Paramagnetic NMR shielding as a free-energy derivative

1. Premises and conventions

SI units are used and β = 1/(kT). The unit matrix is written 1, ᵀ marks a transpose, and the indices i, j, p, q run over x, y, z.

P1. The nuclei are fixed in the molecular frame. Nucleus K has the moment m = ħγ_K I, where I is its dimensionless spin. The applied field B is uniform.

P2. The electrons reach thermal equilibrium fast compared with the motion of the nuclear spin. We treat m as a classical parameter. The energy governing it is the bare Zeeman term −m·B plus the electronic free energy

F(B, m) = −kT ln Z,  Z = Tr exp(−βH).

P3. The populated electronic states form one multiplet of 2S + 1 states, with dimensionless spin S and Hamiltonian

H = H₀ + μ_B B·g·S + S·A·I + B·σ_orb·m.  (1)

H₀ is the zero-field splitting (ZFS), g is the g matrix, and A is the hyperfine matrix in energy units. The orbital shielding σ_orb collects the diamagnetic term and the second-order coupling to states outside the multiplet; it is taken to be the same for all sublevels. Terms quadratic in B or quadratic in m are omitted, since they do not contribute to a mixed derivative at B = m = 0.

P4. H₀ is even under time reversal, and S is odd.

P5. The Zeeman and hyperfine energies are small compared with kT, so F is kept to second order in B and m. Shifts are kept to first order in the shielding.

P6. The molecule tumbles rapidly, with all orientations equally probable.

2. Shielding and shift

Define the shielding tensor by

σ_ij = ∂²F/∂B_i∂m_j at B = m = 0.  (2)

The part of the energy that is bilinear in B and m is then −B·(1 − σ)·m. For a field along the unit vector e, the nucleus therefore feels a field of magnitude B(1 − e·σ·e), to first order in σ. By P6 the average of eeᵀ is 1/3 times the unit matrix, so e·σ·e averages to σ_iso = Tr σ/3.

The shift is δ = (ν − ν_ref)/ν_ref = σ_ref − σ_iso, where ν is the resonance frequency. Write σ = σ_orb + σ_p and choose a reference with σ_ref = Tr σ_orb/3. Then

δ = −(1/3) Tr σ_p.  (3)

3. The second derivative of F

Step 1. At B = m = 0 the derivatives of (1) are

∂H/∂B_i = U_i = μ_B Σ_p g_ip S_p,
∂H/∂m_j = V_j = Σ_q S_q A_qj/(ħγ_K),
∂²H/∂B_i∂m_j = (σ_orb)_ij.  (4)

Step 2. H need not commute with its derivatives, so the exponential is differentiated with Duhamel's formula. For any parameter λ,

∂exp(−βH)/∂λ = −β ∫₀¹ du exp[−β(1 − u)H] (∂H/∂λ) exp(−βuH).  (5)

Under a trace the two exponentials recombine by cyclic invariance, which gives ∂Z/∂λ = −β Tr[exp(−βH) ∂H/∂λ]. Hence

∂F/∂m_j = (1/Z) Tr[exp(−βH) ∂H/∂m_j].  (6)

Step 3. Differentiate (6) with respect to B_i. The field enters in three places: in ∂H/∂m_j, in the exponential and in 1/Z. At B = m = 0 these give, in the same order,

σ_ij = (σ_orb)_ij − (β/Z₀) ∫₀¹ du Tr{exp[−β(1 − u)H₀] U_i exp(−βuH₀) V_j} + β⟨U_i⟩₀⟨V_j⟩₀.  (7)

Here Z₀ = Tr exp(−βH₀), and ⟨…⟩₀ is the thermal average with H₀.

Step 4. By P4, time reversal leaves exp(−βH₀) unchanged and reverses S. The real number ⟨S_p⟩₀ thus equals its own negative and vanishes. Since U_i and V_j are linear in S, the last term of (7) is zero.

Step 5. Define the tensor ⟨SS⟩, abbreviated C, by

C_pq = (1/Z₀) ∫₀¹ du Tr{exp[−β(1 − u)H₀] S_p exp(−βuH₀) S_q}.  (8)

Inserting (4) into (7) gives the general result

σ = σ_orb − [μ_B/(ħγ_K kT)] g·⟨SS⟩·A.  (9)

4. The weights in ⟨SS⟩

Let H₀|a⟩ = E_a|a⟩. Take the trace in (8) in this basis and insert a complete set of states |b⟩ between the spin operators:

C_pq = (1/Z₀) Σ_ab w_ab ⟨a|S_p|b⟩⟨b|S_q|a⟩.  (10)

The weight is w_ab = exp(−βE_a) ∫₀¹ du exp[−βu(E_b − E_a)]. The integral is elementary:

w_ab = exp(−βE_a) for E_a = E_b,
w_ab = kT [exp(−βE_a) − exp(−βE_b)]/(E_b − E_a) for E_a ≠ E_b.  (11)

The first line is the Boltzmann weight, which acts within a degenerate level and gives the Curie term. The second is the Van Vleck weight, which acts between split sublevels. It tends to the first as E_b → E_a, so (9) is continuous when a splitting closes. Because w_ab = w_ba, exchanging a and b in (10) shows that C is real and symmetric.

Without ZFS, set H₀ = 0. All weights equal 1, and C_pq = Tr(S_p S_q)/(2S + 1). For p ≠ q the trace vanishes, because a rotation by π about axis p reverses S_q. The three diagonal traces are equal by rotational symmetry, and they sum to Tr S² = (2S + 1)S(S + 1). Therefore

⟨SS⟩ = [S(S + 1)/3] 1,  σ_p = −μ_B S(S + 1) g·A/(3ħγ_K kT).  (12)

With g and A independent of temperature, this is a Curie law in 1/T.

5. The point-dipole limit

P7. The electronic moment μ_e = −μ_B g·S is a point dipole at the origin. The nucleus lies at distance R along the unit vector n, and the dipolar interaction is its whole hyperfine coupling.

Step 1. The susceptibility of the multiplet per molecule, in m³, is χ_ij = −μ₀ ∂²F/∂B_i∂B_j at B = m = 0. The calculation of section 3 applies with U_j in place of V_j and without the σ_orb term. It gives

χ = (μ₀μ_B²/kT) g·C·gᵀ.  (13)

Step 2. With the traceless matrix P = 3nnᵀ − 1, the dipolar energy is

[μ₀/(4πR³)] [μ_e·m − 3(μ_e·n)(m·n)] = [μ₀μ_B/(4πR³)] S·gᵀ·P·m.

Comparison with S·A·I identifies

A = ħγ_K [μ₀μ_B/(4πR³)] gᵀ·P.  (14)

Step 3. Insert (14) into (9). The factor ħγ_K cancels, and the product g·C·gᵀ is replaced by means of (13):

σ_p = −χ·P/(4πR³).  (15)

By (3), δ = Tr(χ·P)/(12πR³). An isotropic χ gives no shift, since Tr P = 0.

Step 4. For axial symmetry about the unit vector z, write χ = χ_⊥ 1 + Δχ zzᵀ, with Δχ = χ_∥ − χ_⊥. Then Tr(χ·P) = Δχ z·P·z. If θ is the angle between n and z, this gives the pseudocontact shift

δ = Δχ (3cos²θ − 1)/(12πR³).  (16)

It is independent of γ_K and changes sign at θ = 54.7° and at the supplementary angle.

6. The axial lanthanide ion

P8. The multiplet is one level of total angular momentum J. Thus S is replaced by J, and g = g_J 1 with the Landé factor g_J. The crystal field is axial and of rank 2, with D independent of temperature:

H₀ = DQ,  Q = J_z² − X/3,  X = J(J + 1).

Step 1: the full sums. The sublevels are |M⟩, with E_M = D(M² − X/3). By axial symmetry C is diagonal, with C_zz = C_∥ and C_xx = C_yy = C_⊥. The operator J_z is diagonal, while J_x connects neighbouring sublevels with |⟨M + 1|J_x|M⟩|² = [X − M(M + 1)]/4. Each neighbouring pair occurs twice in (10), so

C_∥ = (1/Z₀) Σ M² exp(−βE_M), for M = −J, …, J,
C_⊥ = [1/(2Z₀)] Σ [X − M(M + 1)] w_(M,M+1), for M = −J, …, J − 1.  (17)

For half-integer J, the pair M = ±1/2 is degenerate and takes the Boltzmann weight. Equation (13) becomes

Δχ = (μ₀g_J²μ_B²/kT) ΔC,  ΔC = C_∥ − C_⊥.  (18)

Step 2: expansion. Assume in addition that the total crystal-field splitting is small compared with kT. Put x = D/(kT), and let tr denote the normalised trace Tr/(2J + 1). Expand both exponentials of (8) to second order in x. The required integrals are

∫₀¹ du [(1 − u)² + u²]/2 = 1/3,  ∫₀¹ du u(1 − u) = 1/6.

With no sum over i, they give

[Z₀/(2J + 1)] C_ii = X/3 − x tr(QJ_i²) + x² [(1/3) tr(Q²J_i²) + (1/6) tr(QJ_iQJ_i)] + O(x³).

Cyclic invariance gives tr(QJ_iQJ_i) = tr(Q²J_i²) + (1/2) tr([Q, J_i]²). The bracket multiplying x² is therefore (1/2) tr(Q²J_i²) + (1/12) tr([Q, J_i]²).

Step 3: the anisotropy. Form ΔC = C_zz − (C_xx + C_yy)/2. The term X/3 cancels, so Δχ has no 1/T term. In the other terms use

J_z² − (J_x² + J_y²)/2 = 3Q/2,  [Q, J_z] = 0,

and the equality of the x and y commutator traces. Since tr Q = 0, we have Z₀/(2J + 1) = 1 + O(x²), and this factor first affects ΔC at order x³. Hence

ΔC = −(3/2) x tr Q² + x² [(3/4) tr Q³ − (1/12) tr([Q, J_x]²)] + O(x³).  (19)

Step 4: the traces. The power sums over M are

tr J_z² = X/3,  tr J_z⁴ = X(3X − 1)/15,  tr J_z⁶ = X(3X² − 3X + 1)/21.

Expanding the powers of Q gives

tr Q² = X(4X − 3)/45,  tr Q³ = X(4X − 3)(4X − 15)/945.

The commutator [Q, J_x] is anti-Hermitian, and its element from M to M + 1 is 2M + 1 times that of J_x. Summing over M = −J, …, J − 1,

tr([Q, J_x]²) = −Σ (2M + 1)² [X − M(M + 1)]/[2(2J + 1)] = −X(4X − 3)/15.

The coefficient of x² in (19) is thus X(4X − 3)[(3/4)(4X − 15)/945 + (1/12)(1/15)] = X(4X − 3)(X − 2)/315, and

ΔC = −[X(4X − 3)/30] x [1 − (2/21)(X − 2)x + O(x²)].  (20)

Step 5: Bleaney's limit. Keep the leading term of (20) and use 4X − 3 = (2J − 1)(2J + 3). Equations (18) and (16) give

Δχ_B = −μ₀g_J²μ_B² D J(J + 1)(2J − 1)(2J + 3)/[30(kT)²],  (21)

δ_B = −(μ₀/4π) g_J²μ_B² D J(J + 1)(2J − 1)(2J + 3)(3cos²θ − 1)/[90(kT)²R³].  (22)

This is the T⁻² law. It holds under P1 to P8 for a splitting small compared with kT. By (20), the next term is of order T⁻³ and multiplies δ_B by 1 − ε, where

ε = (2/21)(X − 2) D/(kT).  (23)

7. Numerical illustration

Take a model ion with assumed orbital angular momentum L = 3, total spin S_f = 0.5 and total angular momentum J = 3.5, so that X = 63/4. With a free-electron g factor of 2, the Landé formula gives

g_J = 1 + [X + S_f(S_f + 1) − L(L + 1)]/(2X) = 8/7.

Assume further D/(hc) = 10 cm⁻¹, R = 0.5 nm and θ = 30°. The results below belong to this model. The temperature is T = 300 K.

The total splitting E_(7/2) − E_(1/2) = 12D corresponds to 120 cm⁻¹, and kT to 209 cm⁻¹. The expansion parameter is x = 0.0480.

Bleaney's limit. Equations (21) and (22) give

Δχ_B = −5.15 × 10⁻³² m³,  δ_B = −13.7 ppm.

First correction. Equation (23) gives ε = 0.0628, so

δ_B(1 − ε) = −12.8 ppm.

Full sums. Equation (17) with the weights (11) gives C_∥ = 4.307 and C_⊥ = 5.710, against X/3 = 5.250 without ZFS. From (18) and (16),

Δχ = −4.78 × 10⁻³² m³,  δ = −12.7 ppm.

As a check, diagonalise (1) with the coupling (14) at small finite B and m, and evaluate (2) by central differences. With (3) this gives δ = −12.7 ppm, in agreement with the full sums.

The T⁻² term overestimates the magnitude of the shift by 7.6 %, and including the T⁻³ term reduces the excess to 0.85 %. The ratio δ/δ_B is 0.929 at 300 K and 0.966 at 600 K, so it moves towards 1 as x decreases.

The shift δ is plotted against temperature for the full sums, for Bleaney's limit δ_B and for δ_B(1 − ε), with D/(hc) = 10 cm⁻¹, R = 0.5 nm and θ = 30° held fixed. The three curves draw together at high temperature and separate on cooling, most clearly below 173 K, where kT equals the total splitting 12D. Both approximations overestimate the magnitude of the shift over the range shown, but the T⁻³ term removes most of the excess.

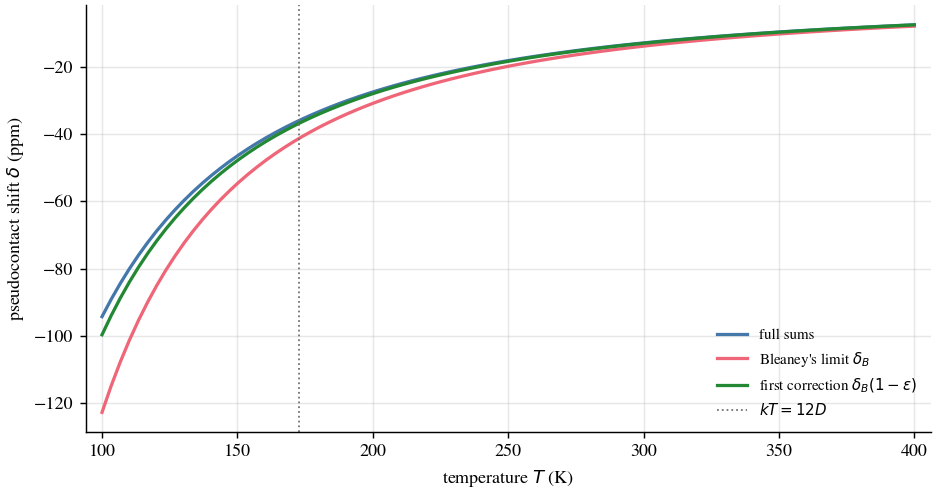

The sign follows from (20) and (16). A positive D favours small |M| and makes Δχ negative. At the chosen angle 3cos²θ − 1 is positive, so δ is negative. The nucleus is therefore more shielded than the reference, by Tr σ_p/3 = 12.7 ppm.